# Pitch-walk satellites: the assumption of identical lines

## Premises

- Long parallel lines lie along $y$. They have rectangular cross-sections, a common height and a common uniform electron-density contrast.
- Centre-to-centre spacings alternate between $p+d$ and $p-d$. Here $p$ is the mean pitch and $d$ the pitch walk. The period is $2p$.
- Scattering is kinematic (first Born approximation). The scattering vector $q$ points along $x$, across the lines.

One cell holds line A, centred at $x=-(p+d)/2$, and line B, centred at $x=+(p+d)/2$. Cells add in phase at

$$q_m=\frac{\pi m}{p},\qquad m=1,2,3,\dots$$

The intensity of order $m$ is $I_m\propto|F_m|^2$, where $F_m$ is the integral of $e^{-iq_mx}$ over both lines. Height, contrast and number of cells cancel in ratios of orders.

## Where the assumption enters

A line of width $w_j$, centred at the origin, has the real form factor

$$f_j=\int_{-w_j/2}^{w_j/2}e^{-iqx}\,dx=\frac{2}{q}\sin\frac{qw_j}{2}.$$

With $\theta=q(p+d)/2$ the cell amplitude is $F=f_Ae^{i\theta}+f_Be^{-i\theta}$, so

$$|F|^2=(f_A+f_B)^2\cos^2\theta+(f_A-f_B)^2\sin^2\theta. \tag{1}$$

**Identical lines** of width $w$ have $f_A=f_B=f$. The second term vanishes, and $|F|^2$ becomes $f^2$ times the pair factor $4\cos^2\theta$. Define

$$a_m=\frac{\pi mw}{2p},\qquad b_m=\frac{\pi md}{2p}.$$

At order $m$, $\theta=m\pi/2+b_m$. With superscript 0 for identical lines,

$$|F_m^0|^2=f^2\times\begin{cases}4\sin^2b_m,&m\text{ odd},\\ 4\cos^2b_m,&m\text{ even}.\end{cases} \tag{2}$$

The odd orders are the satellites. For $|b_m|\ll1$ they grow as $d^2$: $|F_m^0|^2\simeq4d^2\sin^2a_m$. They vanish at $d=0$ because two equal amplitudes cancel. Unequal lines spoil that cancellation.

## Dropping the assumption

Give the lines widths $w_A=w+s$ and $w_B=w-s$, with $|s|<w$ and $|d|<p-w$. The gaps remain $p-w\pm d$, independent of $s$. With $c_m=\pi ms/2p$, the addition theorems give

$$f_A+f_B=\frac{4}{q_m}\sin a_m\cos c_m,\qquad f_A-f_B=\frac{4}{q_m}\cos a_m\sin c_m.$$

Insert these in (1). For odd $m$,

$$|F_m|^2=\frac{16}{q_m^2}\left[\sin^2a_m\cos^2c_m\sin^2b_m+\cos^2a_m\sin^2c_m\cos^2b_m\right]. \tag{3}$$

For even $m$, exchange $\sin^2b_m$ and $\cos^2b_m$. Where $F_m^0\neq0$, the relative change $\varepsilon_m=|F_m|^2/|F_m^0|^2-1$ is

$$\varepsilon_m=\sin^2c_m\times\begin{cases}\cot^2a_m\cot^2b_m-1,&m\text{ odd},\\ \cot^2a_m\tan^2b_m-1,&m\text{ even}.\end{cases} \tag{4}$$

The first correction follows from $\sin^2c_m\simeq c_m^2$ and is quadratic in $s$. There is no linear term, because the width and placement amplitudes in $F$ are in quadrature. The intensities are even in $s$ and do not tell which line is wider.

For a weak satellite the small factor $c_m^2$ is multiplied by $\cot^2b_m\simeq1/b_m^2$. To second order in $b_m$ and $c_m$, (3) becomes

$$|F_m|^2\simeq4\left[d^2\sin^2a_m+s^2\cos^2a_m\right],\qquad \varepsilon_m\simeq\frac{s^2}{d^2}\cot^2a_m. \tag{5}$$

The correction is therefore governed by $s/d$, and $|s|\ll w$ is not enough to make it small. A satellite interpreted with (2) yields the apparent pitch walk

$$d_{\rm app}\simeq\sqrt{d^2+s^2\cot^2a_m}\;\ge|d|. \tag{6}$$

## Size for double-patterned bit lines

Take tungsten bit lines with $p$ = 50 nm and $d$ = 1.5 nm. Model them as rectangles with an assumed mean width $w$ = 20 nm and an assumed mismatch $s$ = 0.5 nm. The results below belong to this model.

| $m$ | $\lvert F_m^0\rvert^2$ (nm²) | $\lvert F_m\rvert^2$ (nm²) | $\varepsilon_m$ (%) |
|---|---|---|---|
| 1 | 3.107 | 3.759 | 20.99 |
| 2 | 908.3 | 907.4 | −0.0986 |
| 3 | 8.086 | 8.162 | 0.935 |
| 4 | 84.44 | 84.13 | −0.367 |

Each width departs from the mean by 2.5 %. Orders 2 to 4 change by less than 1 %, but the first satellite gains 20.99 %. The estimate (5) gives 21.05 %. Its width and placement terms become equal at $|s|=d\tan a_1$ = 1.09 nm.

For identical lines, (2) gives

$$\frac{I_1}{I_2}=\frac{\sin^2b_1}{\cos^2a_1\cos^22b_1}.$$

Solving this for $d$, with $w$ known and the ratio taken from the unequal lines, returns 1.649 nm. That overestimates the pitch walk by 10 %. Equation (6) gives 1.650 nm.

How small a pitch walk can be read from $I_1/I_2$ if the lines are wrongly taken as identical? The plot shows the apparent pitch walk against the true one for $s$ = 0.5 nm and 1.0 nm, with $p$ = 50 nm and $w$ = 20 nm held fixed. The curves approach $d_{\rm app}=d$ for $d\gg|s|\cot a_1$, but at small $d$ they level off near $|s|\cot a_1$, as (6) predicts, so that with the smaller mismatch even evenly spaced lines appear to have a pitch walk of 0.69 nm.

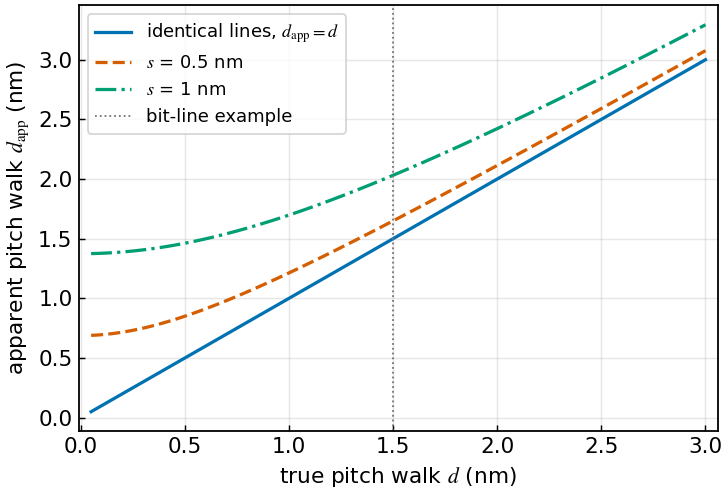

At this width $a_5=\pi$, so identical lines have no fifth order for any $d$. With the mismatch, $|F_5|^2$ = 0.944 nm², which is 25 % of the first satellite.

## Separating $d$ from $s$

Normalise to order 2, for which $|F_2|^2\simeq(16/q_2^2)\sin^2a_2$ at zeroth order in $d$ and $s$. With $S_m=\sin^2a_m$, (5) gives for odd $m$

$$J_m\equiv\frac{4\sin^2a_2}{q_2^2}\,\frac{I_m}{I_2}\simeq d^2S_m+s^2(1-S_m).$$

For known $w$, orders 1 and 3 form two linear equations in $d^2$ and $s^2$:

$$d^2\simeq\frac{J_3(1-S_1)-J_1(1-S_3)}{S_3-S_1},\qquad s^2\simeq\frac{J_1S_3-J_3S_1}{S_3-S_1}.$$

Applied to the tabulated intensities of the unequal lines, they return $|d|$ = 1.50 nm and $|s|$ = 0.512 nm.

The denominator is $S_3-S_1=\sin(\pi w/p)\sin(2\pi w/p)$, which vanishes at $w=p/2$. There $S_m=1/2$ for every odd $m$. To this order all satellites then measure the same combination $d^2+s^2$, and pitch walk cannot be separated from width mismatch.